\section*{Problem}

Let $\Phi_0$ be a closed-shell Hartree--Fock determinant in a finite orbital basis. The occupied spin orbitals are $k,l,m$ and the empty ones $a,b$; every empty orbital energy $\epsilon_a$ lies above every occupied one. Write $H=F+\lambda W$, where the Fock operator $F$ and the two-electron interaction $W$ are normal ordered with respect to $\Phi_0$. Orders are powers of $\lambda$, and the physical value is $\lambda=1$. The normalised ground state $\Psi_0$, of energy $E_0$, is nondegenerate and grows out of $\Phi_0$ as a power series. The operators
\begin{equation}
C_J\in\{c_k;\quad c_a^\dagger c_lc_k;\quad c_a^\dagger c_b^\dagger c_mc_lc_k;\quad\dots\},
\end{equation}
with each index set counted once, form the classes $\mu=1$ (1h), $2$ (2h1p), $3$ (3h2p) and so on. Their zeroth-order energies $\omega_J$ are the particle orbital energies minus the hole orbital energies. The correlated states $C_J\Psi_0$ have the overlap matrix $S$, and a matrix $Q$ turns them into orthonormal intermediate states:
\begin{equation}
\tilde\Psi_J=\sum_I C_I\Psi_0\,Q_{IJ},\qquad
M_{IJ}=\langle\tilde\Psi_I|H-E_0|\tilde\Psi_J\rangle .
\end{equation}
The eigenvalues $\Omega$ of $M$ are the ionisation energies. A primary state tends to a 1h state $k$ as $\lambda\to0$; we assume that $\omega_k$ differs from every other $\omega_J$ with the same conserved quantum numbers.

(a) Find the orders of the class blocks $M_{\mu\nu}$ and the error of a primary energy after truncation at class $\mu$.

(b) Show that a non-interacting fragment leaves this energy unchanged.

(c) The third-order algebraic diagrammatic construction for ionisation, IP-ADC(3), keeps $M_{11}$, $M_{12}$ and $M_{22}$ through third, second and first order, respectively. Evaluate it for the $\sigma_g$ hole in the following model of N$_2$.

The orbitals $\sigma_g,\sigma_u,\pi_x,\pi_y$ are occupied and $\pi_x^*,\pi_y^*$ are empty. The $\sigma$ orbital energies are $-w_g$ and $-w_u$, and each $\pi^*$ lies $d$ above its $\pi$. All two-electron integrals vanish except $K=(\pi\pi^*|\pi\pi^*)$ and $G=(\sigma_g\sigma_u|\pi\pi^*)$ for each of the two $\pi$ bonds (real orbitals, charge-cloud notation). The assumed parameters are $w_g$ = 17 eV, $w_u$ = 21 eV, $d$ = 20 eV, $K$ = 4 eV and $G$ = 2 eV. All numerical results belong to this model.

\section*{Correct groundwork for both attempts}

\subsection*{Orders before orthonormalisation}

By the linked-cluster theorem $\Psi_0\propto e^T\Phi_0$, where the $n$-fold excitation part $T_n$ is $O(\lambda^{n-1})$. Since $T$ commutes with $C_J$, we have $C_J\Psi_0\propto e^T\Phi_J$ with $\Phi_J=C_J\Phi_0$, so the correlated states are a basis for the ion. With $\bar H=e^{-T}He^T$ and $\bar H\Phi_0=E_0\Phi_0$,
\begin{equation}
(H-E_0)C_J\Psi_0=\sum_IC_I\Psi_0\,X_{IJ},\qquad
X_{IJ}=\langle\Phi_I|[\bar H,C_J]|\Phi_0\rangle .
\end{equation}
The Fock operator contributes $\omega_J\delta_{IJ}$, because $[F,T]$ is a pure excitation and commutes with $C_J$. A term of $W$ connected to $C_J$ and to $r$ amplitudes $T_{n_1},\dots,T_{n_r}$ spends at least $r+1$ of its four operators on removing particles or holes. Each of these lowers the class by $1/2$, and each remaining operator raises it by $1/2$. The term therefore raises the class by at most $1+\sum_i(n_i-1)$, and its order is at least this number. Together with $Q^\dagger SQ=1$ this gives
\begin{equation}\label{eq:X}
X_{\mu\nu}=O(\lambda^{\mu-\nu})\quad(\mu>\nu),\qquad M=Q^\dagger SXQ=Q^{-1}XQ .
\end{equation}

\subsection*{The model in matrix form}

Each $\pi$ bond keeps two electrons in a singlet, with states $|n\rangle$ having $n=0,1,2$ electrons in $\pi^*$. Let $\xi$ be the spin sum of $c_{\pi^*}^\dagger c_\pi$ plus its adjoint. The bond Hamiltonian is $h=dn+\lambda K[(\xi^2-2)/2+n]$, where the last term takes out the exchange energy $-Kn$ already contained in $F$:
\begin{equation}
\xi=\sqrt2\begin{pmatrix}0&1&0\\1&0&1\\0&1&0\end{pmatrix},\qquad
h=\begin{pmatrix}0&0&\lambda K\\0&d+2\lambda K&0\\\lambda K&0&2d+2\lambda K\end{pmatrix}.
\end{equation}
Its ground state is $\cos\theta\,|0\rangle+\sin\theta\,|2\rangle$ with energy $e_0$, and the other even level lies $D$ higher:
\begin{equation}
\tan2\theta=-\frac{\lambda K}{d+\lambda K},\quad
D=2\sqrt{(d+\lambda K)^2+\lambda^2K^2},\quad
e_0=d+\lambda K-\frac D2 .
\end{equation}
The $\sigma_g$ hole belongs to a closed set of nine states $|n_xn_y\rangle$ of class $1+n_x+n_y$. The hole is in $\sigma_g$ for even $n_x+n_y$ and in $\sigma_u$ for odd. With $P$ the projector on the odd states, whose phase is chosen to make the coupling $+G$,
\begin{equation}\label{eq:H}
H-E_0=h\otimes1+1\otimes h-2e_0+w_g+(w_u-w_g)P+\lambda G(\xi\otimes1+1\otimes\xi).
\end{equation}
The correlated states are the columns of $Z\otimes Z$. Both orthonormalisations will give the columns of $R\otimes R$, with different angles $\varphi$:
\begin{equation}
Z=\begin{pmatrix}\cos\theta&0&0\\0&\cos\theta&0\\\sin\theta&0&\cos\theta\end{pmatrix},\qquad
R=\begin{pmatrix}\cos\varphi&0&-\sin\varphi\\0&1&0\\\sin\varphi&0&\cos\varphi\end{pmatrix}.
\end{equation}
The bond state $R|0\rangle$ lies $\gamma=D\sin^2(\varphi-\theta)$ above $e_0$. The 1h state couples to the 2h1p combination that is symmetric in $x$ and $y$, and these two states have
\begin{equation}\label{eq:blocks}
\begin{aligned}
M_{11}&=w_g+2\gamma,\qquad M_{12}=2\lambda G(\cos\varphi+\sin\varphi),\\
M_{22}&=w_u+d+2\lambda K-e_0+\gamma .
\end{aligned}
\end{equation}
The primary energy in the truncated space is
\begin{equation}\label{eq:root}
\Omega=\frac{M_{11}+M_{22}}2-\sqrt{\frac{(M_{22}-M_{11})^2}4+M_{12}^2}.
\end{equation}

\section*{Wrong attempt}

\textbf{The following argument and its answer are wrong.}

Orthonormalise all classes at once, symmetrically:
\begin{equation}\label{eq:lowdin}
Q=S^{-1/2}.
\end{equation}
Since $Q=1+O(\lambda)$, the similarity transformation in \eqref{eq:X} is taken to preserve the orders of $X$, and hermiticity then gives
\begin{equation}\label{eq:false}
M_{\mu\nu}=O(\lambda^{|\mu-\nu|})\qquad\text{(false for this }Q\text{)}.
\end{equation}
The 3h2p class would then enter a primary energy in fourth order, so it is dropped with all higher classes.

In the model each bond acquires the basis $R=Z(Z^{\mathsf T}Z)^{-1/2}$. This is the rotation for which $R^{\mathsf T}Z$ is symmetric and positive, which requires $\tan\varphi=\frac12\tan\theta$. Insert
\begin{equation}\label{eq:theta}
\theta=-\frac{\lambda K}{2d}+\frac{\lambda^2K^2}{2d^2}+O(\lambda^3)
\end{equation}
and $\varphi=\theta/2+O(\lambda^3)$ into \eqref{eq:blocks}. Through the orders of IP-ADC(3),
\begin{equation}\label{eq:wrongM}
\begin{aligned}
M_{11}&=w_g+\eta,\qquad \eta=\frac{\lambda^2K^2}{4d}-\frac{\lambda^3K^3}{4d^2},\\
M_{12}&=2\lambda G-\frac{\lambda^2GK}{2d},\qquad M_{22}=w_u+d+2\lambda K .
\end{aligned}
\end{equation}
At $\lambda=1$, equation \eqref{eq:root} yields the \textbf{wrong answer} $\Omega$ = 16.713 eV, supposedly correct through third order.

\section*{The symptom}

Take $N$ copies of the molecule with no interaction between them, and ionise one. The others stay in their ground states, so the ionisation energy cannot depend on $N$.

The overlap matrix remains a Kronecker product, and \eqref{eq:lowdin} puts every added bond into $R|0\rangle$, at a cost $\gamma$. Excitations $|1\rangle$ on the added bonds do not couple to the 1h state, because $h$ conserves the parity of $n$. At the retained orders $M_{12}$ and $M_{22}$ are unchanged, while
\begin{equation}\label{eq:drift}
M_{11}=w_g+N\eta .
\end{equation}
A second molecule thus moves the answer from 16.713 eV to 16.871 eV. The drift starts at order $\lambda^2$, which contradicts the claimed error of order $\lambda^4$.

\section*{The faulty line}

Equation \eqref{eq:false} does not follow from the choice \eqref{eq:lowdin}. Write $S=1+\lambda S^{(1)}+\dots$ and expand $M=S^{1/2}XS^{-1/2}$ to first order:
\begin{equation}\label{eq:first}
M^{(1)}_{IJ}=X^{(1)}_{IJ}+\tfrac12(\omega_J-\omega_I)S^{(1)}_{IJ}.
\end{equation}
The first-order ground state consists of the double excitations $c_a^\dagger c_b^\dagger c_mc_l\Phi_0$ with coefficients $-\langle ab\|lm\rangle/\Delta$. Here $\langle ab\|lm\rangle$ is the antisymmetrised integral and $\Delta=\epsilon_a+\epsilon_b-\epsilon_l-\epsilon_m$. For $C_I=c_a^\dagger c_b^\dagger c_mc_lc_k$ we have $\omega_I-\omega_k=\Delta$, and $X^{(1)}_{Ik}=0$ by \eqref{eq:X}. Hence
\begin{equation}\label{eq:M31}
S^{(1)}_{Ik}=-\frac{\langle ab\|lm\rangle}{\Delta},\qquad
M^{(1)}_{Ik}=\tfrac12\langle ab\|lm\rangle .
\end{equation}
The block $M_{31}$ is of first order: symmetric orthonormalisation mixes 3h2p states into the 1h states.

The untruncated $M$ has the right eigenvalues for any admissible $Q$. Truncation removes the second-order terms $-\lambda^2|M^{(1)}_{Ik}|^2/\Delta$, and no other discarded state couples to $k$ in first order. Therefore
\begin{equation}\label{eq:error}
\Omega_{\rm wrong}-\Omega_{\rm full}
=\frac{\lambda^2}4\sum_{a<b}\ \sum_{\substack{l<m\\ l,m\ne k}}\frac{|\langle ab\|lm\rangle|^2}{\Delta}+O(\lambda^3).
\end{equation}
The leading term is a quarter of the magnitude of the second-order correlation energy, with the pairs containing $k$ left out. All pairs of an added molecule enter the sum, which explains the drift.

\section*{Mended derivation}

\subsection*{(a) Order relations and truncation}

Orthogonalise class by class. For $J$ in class $\mu$, form the precursor
\begin{equation}
\Psi_J^{\#}=C_J\Psi_0-\sum_{I\ \text{in classes}\,<\mu}\tilde\Psi_I\,\langle\tilde\Psi_I|C_J\Psi_0\rangle ,
\end{equation}
and orthonormalise the precursors symmetrically within their own class. An intermediate state now contains no correlated state of a higher class. Thus $Q$ and $Q^{-1}$ are block upper triangular, and both tend to $1$ as $\lambda\to0$. For $\mu>\nu$,
\begin{equation}
M_{\mu\nu}=\sum_{\kappa\ge\mu}\ \sum_{\rho\le\nu}(Q^{-1})_{\mu\kappa}X_{\kappa\rho}Q_{\rho\nu}.
\end{equation}
Every term has $\kappa-\rho\ge\mu-\nu$. Equation \eqref{eq:X} and hermiticity then give the canonical order relations
\begin{equation}\label{eq:cor}
M_{\mu\nu}=O(\lambda^{|\mu-\nu|}).
\end{equation}

Let $y$ be a normalised primary eigenvector of $M$ truncated after class $\mu$. In its perturbation series, each chain of couplings from class 1 to class $\nu$ costs at least $\nu-1$ orders, so $y_\nu=O(\lambda^{\nu-1})$. In a discarded class $\kappa>\mu$ the full matrix produces the residual
\begin{equation}
s_\kappa=\sum_{\nu\le\mu}M_{\kappa\nu}y_\nu=O(\lambda^{\kappa-1}),
\end{equation}
which is of order $\mu$ at least. It is orthogonal to $y$ and so shifts the eigenvalue quadratically:
\begin{equation}\label{eq:compact}
\Omega_{\rm trunc}-\Omega_{\rm full}
=\sum_{J\ \text{discarded}}\frac{|s_J|^2}{\omega_J-\omega_k}+O(\lambda^{2\mu+1})=O(\lambda^{2\mu}).
\end{equation}
This property is called compactness. For $\mu=2$ the error is $O(\lambda^4)$. Since $y_2=O(\lambda)$, the terms of $M_{11}$, $M_{12}$ and $M_{22}$ omitted by IP-ADC(3) are also $O(\lambda^4)$ in the energy.

\subsection*{(b) Separability}

Let fragments $A$ and $B$ have no interaction, with each orbital on one of them. Then $\Psi_0$ is a product, and states with different fragment electron numbers neither overlap nor couple. With $A$ ionised and $B$ neutral, $C_J=C_{J_A}C_{J_B}$, where $J_A$ has class $\alpha\ge1$ and $J_B$ has $\beta\ge0$ particle--hole pairs. The total class is $\alpha+\beta$.

Apply the class-by-class construction to each fragment separately; on $B$ it starts from $\tilde\Psi_0^B=\Psi_0^B$. By triangularity, a correlated state of type $(\alpha,\beta)$ expands in products of fragment intermediate states with $\alpha'\le\alpha$ and $\beta'\le\beta$. The products of lower total class span the lower classes, so projecting these out leaves the product of the two fragment precursors. Precursors of different type are orthogonal. Within one type their overlap is a Kronecker product, whose inverse square root factorises. Hence
\begin{equation}\label{eq:sep}
\tilde\Psi_J=\tilde\Psi^A_{J_A}\tilde\Psi^B_{J_B},\qquad
M=M^A\otimes1+1\otimes M^B .
\end{equation}
Because $(H_B-E_0^B)\Psi_0^B=0$, the row and column of $M^B$ with $\beta=0$ vanish. The block $\beta=0$ of $M$ therefore decouples and equals $M^A$, at every class truncation and in every order. The ionisation energies of $A$ are independent of $B$: they are size intensive.

\subsection*{(c) The model}

The factorisation of the states rests on the product form of $\Psi_0$ and $C_J$, so it applies to the two $\pi$ bonds. Orthogonalising the columns of $Z$ in order gives $\varphi=\theta$ and $\gamma=0$. Equations \eqref{eq:blocks} and \eqref{eq:theta} then give, for every $N$,
\begin{equation}\label{eq:rightM}
M_{11}=w_g,\qquad M_{12}=2\lambda G-\frac{\lambda^2GK}{d},\qquad M_{22}=w_u+d+2\lambda K .
\end{equation}
At $\lambda=1$ the \textbf{correct IP-ADC(3) answer} is $\Omega$ = 16.600 eV.

\section*{Size of the error}

Diagonalising the nine-state matrix \eqref{eq:H} at $\lambda=1$ gives $\Omega_{\rm full}$ = 16.586 eV. The table compares it with \eqref{eq:root}, evaluated with the wrong blocks \eqref{eq:wrongM} and \eqref{eq:drift} and with the correct blocks \eqref{eq:rightM}.

\begin{center}
\begin{tabular}{lccc}
\hline
Orthonormalisation & $N$ & $\Omega$ (eV) & $\Omega-\Omega_{\rm full}$ (eV)\\
\hline
class by class & any & 16.600 & 0.014\\
all classes at once (wrong) & 1 & 16.713 & 0.126\\
all classes at once (wrong) & 2 & 16.871 & 0.284\\
all classes at once (wrong) & 10 & 18.132 & 1.546\\
\hline
\end{tabular}
\end{center}

Each $\pi$ bond has one double excitation, with integral $K$ and $\Delta=2d$. The leading term of \eqref{eq:error} is therefore $N\lambda^2K^2/(4d)$, or 0.200 eV per molecule at $\lambda=1$. For one molecule, the errors at $\lambda$ = 0.01 and $\lambda$ = 0.02 scale with the exponent 1.99 in the wrong scheme and 3.99 in the correct one, in agreement with the orders 2 and 4 of \eqref{eq:error} and \eqref{eq:compact}. At $\lambda=1$ the wrong scheme has 9.2 times the error of IP-ADC(3) for one molecule, and 110 times that error for ten.

The error $\Omega-\Omega_{\rm full}$ is plotted against $\lambda$ on logarithmic axes, with $w_g$, $w_u$, $d$, $K$ and $G$ held at their assumed values. In the wrong scheme the error for one molecule approaches the line $\lambda^2K^2/(4d)$ of slope 2 at small $\lambda$, and the curve for ten molecules lies about a decade higher. The class-by-class construction gives a single curve for every $N$, which has slope 4 at small $\lambda$ and stays below the others up to the physical value $\lambda=1$.

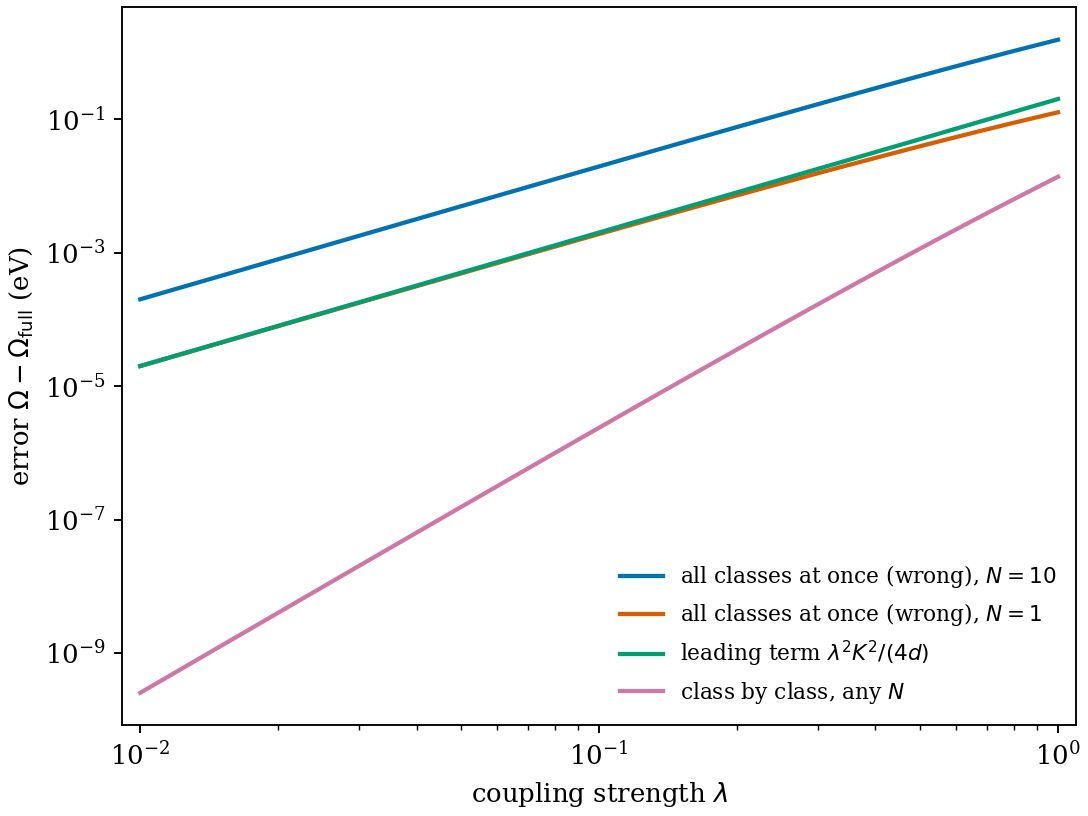

